**Methanol cell with crossover: parameters inferred from a polarisation curve**

**Model and conventions**

Current densities refer to geometric area. The external current density i is positive when the cell delivers current. Methanol that crosses the membrane is fully oxidised at the cathode, with six electrons per molecule, and consumes an equivalent current density i_x > 0, taken as independent of i. Oxygen reduction therefore carries J = i + i_x.

The premises are:

- Oxygen reduction follows a Tafel law of first order in oxygen: J = i₀ (c_s/c₀) exp(η/b). Here η > 0 is the magnitude of the cathode overpotential, b the Tafel slope per natural logarithm, c₀ the oxygen concentration in the channel and c_s that at the catalyst.
- Oxygen crosses a gas layer of thickness L by Fick diffusion, without bulk flow, and takes four electrons per molecule.
- Membrane resistance and a linear anode response combine into one area resistance r, so V = E_rev − η − i r.

The limiting oxygen current density is i_L = 4F D_eff c₀/L, and the polarisation curve is

V(i) = E_rev − b ln((i + i_x)/i₀) + b ln(1 − (i + i_x)/i_L) − i r.  (1)

**Data**

The following readings were made for this exercise and rounded as data are. The number after ± is a standard uncertainty, and the errors are independent.

- Open-circuit voltage: V₀ = 0.700 V ± 1 mV
- At i₁ = 100 mA/cm²: V₁ = 0.611 V ± 1 mV
- At i₂ = 300 mA/cm²: V₂ = 0.454 V ± 1 mV
- Limiting external current density: i_p = 420 ± 4 mA/cm²
- Area resistance, from a separate run: r = 0.40 ± 0.01 Ω cm²

The cathode gas is oxygen in nitrogen with oxygen mole fraction x₀ = 0.05, at T = 333 K and p = 101 kPa, and L = 0.30 mm. The reversible voltage for this feed is an assumed parameter, E_rev = 1.18 V. These quantities and the set currents i₁, i₂ are treated as free of error.

Find b, i_x, i_L, i₀, D_eff and the methanol flux N.

**Result**

Let s_k = i_k/i_p and Δ_k = V₀ − V_k − i_k r, for k = 1, 2. Then b is the one finite positive solution of

[(1 − s₁) exp(Δ₁/b) − 1]/i₁ = [(1 − s₂) exp(Δ₂/b) − 1]/i₂,  (2)

and the common value of the two sides is 1/i_x. The other parameters follow from

i_L = i_p + i_x,
i₀ = (i_x i_L/i_p) exp(−(E_rev − V₀)/b),
D_eff = i_L L R T/(4F x₀ p),
N = i_x/(6F),

where R is the gas constant and F the Faraday constant.

The data give Δ₁ = 49.0 mV and Δ₂ = 126 mV, and hence

- b = 44.3 ± 2.0 mV
- i_x = 76.8 ± 8.6 mA/cm²
- i_L = 497 ± 10 mA/cm²
- i₀ = 1.8 × 10⁻⁶ A/cm², with a standard uncertainty of 0.58 in ln i₀, a factor of 1.8
- D_eff = 0.0212 ± 4.4 × 10⁻⁴ cm²/s
- N = 1.33 × 10⁻⁷ ± 1.5 × 10⁻⁸ mol/(cm² s)

The value of i₀ also rests on the assumed E_rev; the others do not.

Equation (2) equates the values of 1/i_x from the two readings under load; the plot shows the corresponding i_x from each reading against a trial value of b, with V₀ = 0.700 V, V₁ = 0.611 V, V₂ = 0.454 V, i_p = 420 mA/cm² and r = 0.40 Ω cm² held fixed. Both curves rise with b, the one from V₂ more steeply, and they cross at b = 44.3 mV and i_x = 76.8 mA/cm².

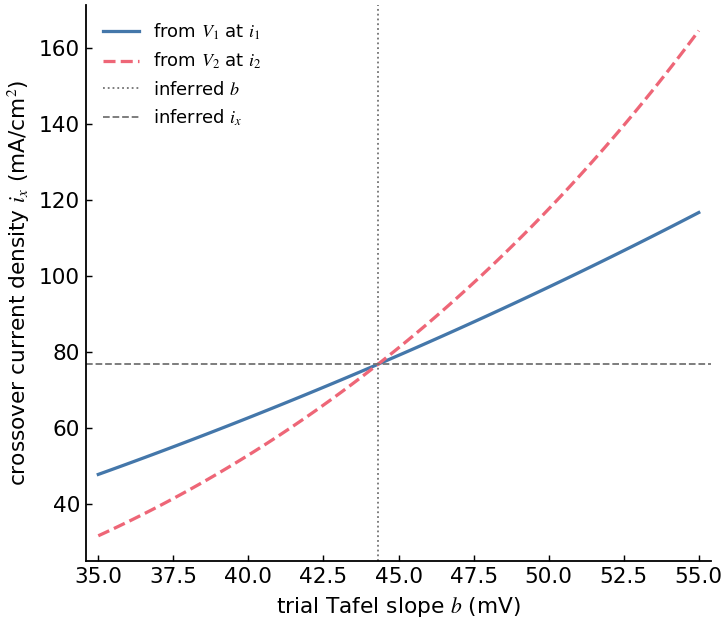

**Proof**

*Polarisation curve.* Fick's law gives J = 4F D_eff (c₀ − c_s)/L, so c_s/c₀ = 1 − J/i_L. Solving the Tafel law for η and inserting it in V = E_rev − η − i r gives (1).

*Limiting current.* The Tafel law can be written 1/J = 1/i_L + exp(−η/b)/i₀. As η grows, J tends to i_L. The external current density then tends to i_p = i_L − i_x.

*Elimination.* With i_L = i_p + i_x,

1 − (i + i_x)/i_L = (i_p − i)/i_L.

Subtracting (1) at current i_k from (1) at zero current removes E_rev and i₀:

Δ_k = b ln[(1 + i_k/i_x)/(1 − i_k/i_p)].  (3)

Exponentiation gives 1/i_x = [(1 − s_k) exp(Δ_k/b) − 1]/i_k. Equating this for k = 1 and k = 2 gives (2).

*One solution.* Put y = 1/b and let G(y) be the left side of (2) minus the right side. Since s_k/i_k = 1/i_p for both currents, G(0) = 0. Its derivative is

G′(y) = a₁ exp(Δ₁y) − a₂ exp(Δ₂y), with a_k = Δ_k(1 − s_k)/i_k.

Here Δ₂ > Δ₁ > 0, and a₁ = 0.373 Ω cm² exceeds a₂ = 0.120 Ω cm². Thus G′ is first positive and changes sign once. G rises from zero and then falls without bound, so it has one positive zero. At that zero i_x is positive.

*Exchange current density.* At i = 0 the Tafel law reads i_x = i₀ (i_p/i_L) exp((E_rev − V₀)/b), which gives i₀. The ideal gas law, c₀ = x₀p/(RT), gives D_eff from i_L. ∎

**How the errors carry through**

Define

m_k = b i_k/[i_x(i_x + i_k)],  q_k = b i_k/[i_p(i_p − i_k)].

The differential of (3) is

(Δ_k/b) δb − m_k δi_x = e_k,  e_k = δV₀ − δV_k − i_k δr + q_k δi_p.

These are two linear equations. With W = m₁Δ₂ − m₂Δ₁, which is positive here, their solution is

δb = b (m₁e₂ − m₂e₁)/W,
δi_x = (Δ₁e₂ − Δ₂e₁)/W.

For i₀, the differential of its logarithm is

δ ln i₀ = (1/i_x + 1/i_L) δi_x + (1/i_L − 1/i_p) δi_p + δV₀/b + (E_rev − V₀) δb/b².

The table gives the shift caused by raising one reading by its standard uncertainty.

| Reading raised | δb (mV) | δi_x (mA/cm²) | δ ln i₀ |
|---|---|---|---|
| V₀ | −0.317 | −4.14 | −0.117 |
| V₁ | 1.09 | 6.77 | 0.369 |
| V₂ | −0.777 | −2.63 | −0.230 |
| r | −1.24 | −1.13 | −0.319 |
| i_p | 0.676 | 1.89 | 0.192 |

Because the errors are independent, the square root of the sum of squares in each column gives the standard uncertainty to first order. For i_L, the shift δi_p is added to δi_x before squaring, because both contain the same error. The relative uncertainty of D_eff equals that of i_L, and that of N equals that of i_x.

An error in r enters i_x through (Δ₂i₁ − Δ₁i₂) δr/W, which would vanish if Δ were proportional to i. Here it shifts i_x by less than the error in V₁ does.

**Consequence: peak power**

The power density P = iV is stationary where V = −i dV/di, with

dV/di = −b/(i + i_x) − b/(i_p − i) − r.

The second derivative is

P″ = −2b/(i + i_x) + b i/(i + i_x)² − 2b/(i_p − i) − b i/(i_p − i)² − 2r.

It is negative for 0 < i < i_p, because i/(i + i_x)² < 1/(i + i_x). The stationary point is therefore the one maximum. The inferred parameters place it at i = 351 mA/cm² and V = 0.403 V, with P = 142 mW/cm².